## Tip deflection by a partly filled gap

A plate of height $H$ and thickness $W$ stands on a rigid base and is long in the horizontal direction along its face. Liquid fills the gap on one side of it from the base up to the height $h$, with $0<h\le H$. The other side is dry. The problems below derive the sideways displacement of the tip and its dependence on $h$, and then evaluate it for a model of titanium nitride plates.

**Conventions.** The coordinate $x$ runs upward from the base, $y$ runs along the length of the plate, and $z$ runs through its thickness from the midplane, positive toward the wet gap. The deflection $w(x)$ of the midplane is positive toward the wet gap. Forces and moments are taken per unit length along $y$. The suction is $p=p_\text{gas}-p_\text{liq}$, positive when the liquid pressure is below the gas pressure.

**Premises.** The plate is isotropic and linearly elastic and is clamped at $x=0$. Cross sections stay plane and normal to the midplane, so shear deformation is left out. Slopes are small, and moments are taken in the undeformed shape. Weight is left out, and the liquid is at rest with uniform pressure. The liquid wets the walls with zero contact angle. The surface stresses of the solid equal its surface free energies and do not depend on strain.

### Problem 1: The load exerted by the liquid

The gap has parallel walls a distance $s$ apart, and the liquid has surface tension $\gamma$. Find the suction. Then show that the bending load on the plate is a uniform pressure $p$ on $0<x<h$, with no further contribution from the contact line.

**Solution.** Consider the vertical forces on the meniscus. The gas pushes it down with $p_\text{gas}s$, and the liquid pushes it up with $p_\text{liq}s$. At zero contact angle the interface is tangent to both walls, so each wall pulls it up with $\gamma$. Balance requires

$$p_\text{gas}s=p_\text{liq}s+2\gamma ,\qquad p=\frac{2\gamma}{s}.$$

The height $h$ does not appear. In an undeformed gap with parallel walls, $p$ therefore stays fixed while the liquid level changes. The meniscus is a half circle of radius $s/2$, and its lowest point lies $s/2$ below the contact line. Liquid that covers the floor of the gap thus has $h>s/2$.

On the wet part of the plate, the gas on the dry side pushes toward the gap with $p_\text{gas}$, and the liquid pushes back with $p_\text{liq}$. The net load per unit area is $p$, directed toward the gap. Above $h$ both faces feel $p_\text{gas}$, and the net load is zero:

$$q(x)=\begin{cases}p, & 0<x<h,\\ 0, & h<x<H.\end{cases}$$

It remains to treat the contact line. The interface pulls the wall along its tangent, which is vertical here, so this pull has no component along $z$. It could still exert a couple, because it acts at $z=W/2$ and not at the midplane.

Cut the plate at a height $x<h$ and consider the part above the cut. Let $\gamma_\text{d}$ and $\gamma_\text{w}$ be the surface free energies of the dry and the wet solid. Three vertical forces act at the faces, all downward:

- the pull $\gamma$ of the interface at $z=W/2$;
- the surface stress $\gamma_\text{w}$ of the wet face at $z=W/2$;
- the surface stress $\gamma_\text{d}$ of the dry face at $z=-W/2$.

Their torque about the $y$ axis is the sum of $z$ times the upward force:

$$-\frac W2\gamma-\frac W2\gamma_\text{w}+\frac W2\gamma_\text{d}.$$

Young's relation at zero contact angle is $\gamma_\text{d}=\gamma_\text{w}+\gamma$, and the sum vanishes. For a cut above $h$ both faces are dry, and their surface stresses balance by symmetry. The bending load is therefore $q(x)$ alone.

### Problem 2: The bending stiffness

The plate is so long that it does not strain along $y$. Find the relation between its curvature and the bending moment. Express the stiffness by Young's modulus $E$ and Poisson's ratio $\nu$.

**Solution.** The changes of stress caused by bending obey Hooke's law. With no change of normal stress along $z$,

$$\varepsilon_x=\frac{\sigma_x-\nu\sigma_y}{E},\qquad
\varepsilon_y=\frac{\sigma_y-\nu\sigma_x}{E}=0 .$$

The second equation gives $\sigma_y=\nu\sigma_x$. Inserted into the first, it gives

$$\sigma_x=E'\varepsilon_x,\qquad E'=\frac{E}{1-\nu^2}.$$

When the plate bends toward positive $z$, fibres on that side shorten. Plane cross sections give $\varepsilon_x=-z\,w''$, so $\sigma_x=-E'z\,w''$.

Consider again the part above a cut at $x$. Its cut face has the outward normal $-x$, so the bending stress exerts the upward traction $-\sigma_x=E'z\,w''$ on it. The torque of this traction about the $y$ axis is

$$\int_{-W/2}^{W/2}z\,(E'z\,w'')\,dz=B\,w'',\qquad B=\frac{E'W^3}{12}.$$

A load $q(\xi)\,d\xi$ toward positive $z$ at height $\xi$ has the lever arm $\xi-x$ and exerts the torque $-(\xi-x)q(\xi)\,d\xi$. The shear force on the cut has no lever arm about the cut. The torques add up to zero, hence

$$B\,w''(x)=M(x),\qquad M(x)=\int_x^H(\xi-x)\,q(\xi)\,d\xi .$$

A load toward the gap thus produces a positive curvature, which bends the plate toward the gap.

### Problem 3: The moment in the wet and the dry part

Evaluate $M(x)$ for the load of Problem 1. What shape does the plate take above the liquid?

**Solution.** For $x<h$ the load reaches from the cut to $h$, and

$$M(x)=\int_x^h p\,(\xi-x)\,d\xi=\frac{p\,(h-x)^2}{2}.$$

For $x>h$ no load lies above the cut, so $M(x)=0$. The moment is continuous at $h$, where both expressions vanish. Its largest value is $ph^2/2$, at the base.

Above the liquid $w''=0$. The dry part is straight, and it continues the plate along the tangent at $x=h$.

### Problem 4: The shape of the wet part

Find the slope and the deflection for $0\le x\le h$, and their values at the liquid level.

**Solution.** The clamped base requires $w(0)=0$ and $w'(0)=0$. One integration of $w''=p(h-x)^2/(2B)$ gives

$$w'(x)=\frac{p}{6B}\left[h^3-(h-x)^3\right].$$

A second integration gives

$$w(x)=\frac{p}{24B}\left[4h^3x+(h-x)^4-h^4\right].$$

Expanding the fourth power cancels the terms in $h^4$ and $h^3x$:

$$w(x)=\frac{p\,x^2}{24B}\left(6h^2-4hx+x^2\right).$$

At the liquid level the bracket equals $3h^2$, so

$$w(h)=\frac{p\,h^4}{8B},\qquad w'(h)=\frac{p\,h^3}{6B}.$$

### Problem 5: The tip deflection

Combine the two parts into the tip deflection $\delta(h)=w(H)$. Which share of it comes from the tilt of the dry part? What is the leading term for a shallow liquid?

**Solution.** The dry part has the length $H-h$ and the constant slope $w'(h)$. Therefore

$$\delta(h)=w(h)+(H-h)\,w'(h)=\frac{p\,h^4}{8B}+\frac{p\,h^3(H-h)}{6B}.$$

Over the common denominator $24B$ the bracket is $3h+4(H-h)=4H-h$, and

$$\boxed{\;\delta(h)=\frac{p\,h^3\,(4H-h)}{24B},\qquad B=\frac{E'W^3}{12}\;}$$

The tilt of the dry part contributes the second term of the sum. Its share of the total is

$$\frac{(H-h)\,w'(h)}{\delta(h)}=\frac{4(H-h)}{4H-h}.$$

This share tends to 1 for $h\to0$ and is zero for $h=H$. A shallow liquid thus displaces the tip mainly by tilting the plate above it.

The factored form

$$\delta(h)=\frac{p\,h^3H}{6B}\left(1-\frac{h}{4H}\right)$$

shows the leading term $ph^3H/(6B)$ and its relative correction $-h/(4H)$. At a fixed shallow level the deflection grows in proportion to $H$, since a longer dry part carries the same tilt farther.

### Problem 6: Which liquid level is the worst?

Find the tip deflection caused by a unit force at the height $\xi$. Use it to obtain $\delta(h)$ a second time, and to decide how $\delta$ changes with $h$ at fixed $p$.

**Solution.** For any load, integration by parts with $w(0)=w'(0)=0$ gives

$$w(H)=\int_0^H w'(x)\,dx=\int_0^H(H-x)\,w''(x)\,dx .$$

The boundary term $-(H-x)w'(x)$ vanishes at both ends. A unit force at $\xi$ has the moment $\xi-x$ below $\xi$ and zero moment above. The tip deflection per unit force is therefore

$$g(\xi)=\frac1B\int_0^{\xi}(H-x)(\xi-x)\,dx=\frac{\xi^2(3H-\xi)}{6B}.$$

The equations are linear, so the deflections caused by the strips of liquid add:

$$\delta(h)=\int_0^h p\,g(\xi)\,d\xi=\frac{p}{6B}\left(Hh^3-\frac{h^4}{4}\right)=\frac{p\,h^3(4H-h)}{24B}.$$

This agrees with Problem 5. At fixed $p$ the derivative is

$$\frac{d\delta}{dh}=p\,g(h)=\frac{p\,h^2(3H-h)}{6B}>0\qquad(0<h\le H).$$

Each added strip of liquid pulls the plate in the same direction, and none relieves the tip. The maximum therefore lies at the end of the interval, the full gap:

$$\delta(H)=\frac{p\,H^4}{8B}.$$

With $\eta=h/H$, the deflection relative to this worst case is

$$\frac{\delta(h)}{\delta(H)}=r(\eta)=\frac{\eta^3(4-\eta)}{3}.$$

Neither the suction nor the stiffness enters $r$. For a half-filled gap $r(1/2)=7/48$. The second derivative $r''(\eta)=4\eta(2-\eta)$ is positive for $0<\eta\le1$, so a strip of given height contributes more the higher it lies. While the level sinks at fixed suction, the tip moves back toward its upright position, and it moves most per unit drop of the level at the start.

### Problem 7: Titanium nitride plates with residual liquid at the base

A model of titanium nitride plates has the height $H=$ 80 nm, the thickness $W=$ 10 nm and the gap $s=$ 20 nm. Young's modulus is assumed to be 400 GPa and Poisson's ratio is assumed to be 0.25. The residual liquid has an assumed surface tension of 0.07 N/m.

Two identical neighbouring plates share one wet gap, and their outer sides are dry. The liquid stands at $h=$ 20 nm.

(a) Find the suction, the stiffness and the tip deflection of each plate.

(b) Compare this level with higher ones, up to the full gap, at the same suction.

(c) Up to which level does the tip deflection of each plate stay within 0.2 nm?

**Solution.** (a) The suction follows from the undeformed gap:

$$p=\frac{2\gamma}{s}.$$

Its value is 7 MPa. The plane-strain modulus $E'=E/(1-\nu^2)$ is 427 GPa, and the stiffness $B=E'W^3/12$ is 3.56 × 10⁻¹⁴ N m.

The level lies above $s/2$, so the liquid covers the floor of the gap as Problem 1 requires. The boxed formula gives a tip deflection of 0.0197 nm for each plate. The tilt of the dry part supplies the fraction 0.800 of it.

The two plates are mirror images and bend toward each other. Their tips approach by $2\delta$, which is 0.0394 nm.

(b) The table lists the tip deflection, its ratio to that of the full gap, and the relative narrowing of the gap at the contact line. By Problem 4 and mirror symmetry, this narrowing is

$$\frac{2w(h)}{s}=\frac{p\,h^4}{4Bs}.$$

| $h$ (nm) | $\delta$ (nm) | $\delta(h)/\delta(H)$ | $2w(h)/s$ |
|---|---|---|---|
| 20 | 0.0197 | 0.0195 | 3.94 × 10⁻⁴ |
| 40 | 0.147 | 0.146 | 0.00630 |
| 60 | 0.461 | 0.457 | 0.0319 |
| 80 | 1.01 | 1 | 0.101 |

The deflection rises from row to row, and the full gap is the worst case at fixed suction. The last column shows the change of gap width that is disregarded when $p$ is computed from the undeformed width $s$. It grows as $h^4$, so this premise is better met by liquid at the base than by a full gap.

The largest slope in the table is that of the full gap, $pH^3/(6B)$, with the value 0.0168. The tips of the full pair approach by 2.02 nm, which is less than the gap width, so they do not touch at this fixed suction.

(c) The permitted deflection is smaller than $\delta(H)$. Since $r$ rises monotonically from 0 to 1, the equation

$$\frac{\eta^3(4-\eta)}{3}=\frac{\delta_\text{max}}{\delta(H)}$$

has one root between 0 and 1. With $\delta_\text{max}=$ 0.2 nm the right-hand side is 0.198, and the root is $\eta=$ 0.557. The corresponding level is $h=\eta H=$ 44.6 nm. At the fixed suction of part (a), every lower level keeps the deflection within the permitted value, and every higher level exceeds it.

The liquid level $h$ is varied in the figure, which shows the tip deflection $\delta$ of each plate at the fixed suction $p=$ 7 MPa, with $H=$ 80 nm and $B=$ 3.56 × 10⁻¹⁴ N m. The curve steepens all the way to the full gap and crosses the permitted deflection of 0.2 nm at $h=$ 44.6 nm.

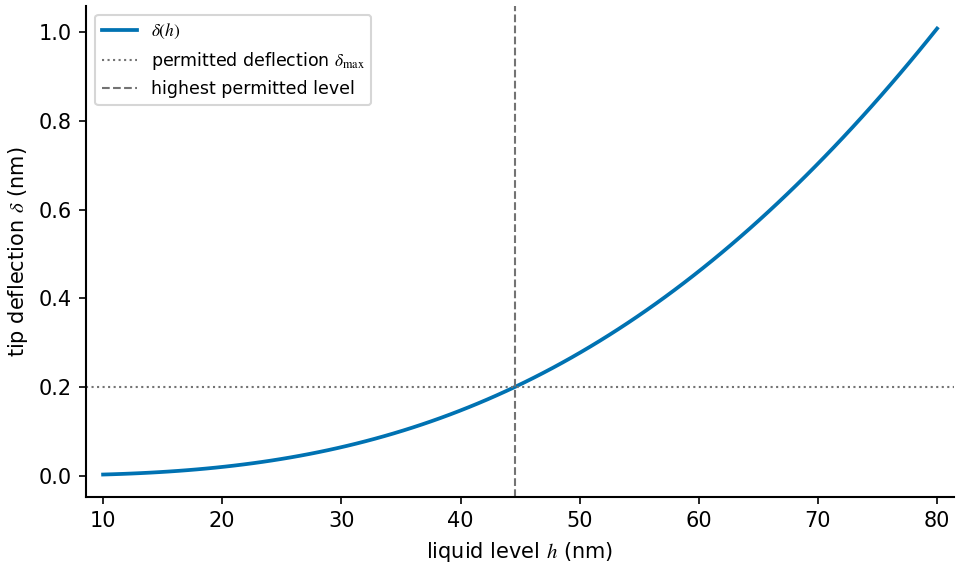

These numbers belong to the model with its assumed modulus, Poisson's ratio and surface tension. The ratios $\delta(h)/\delta(H)$ depend on the relative level $h/H$ alone.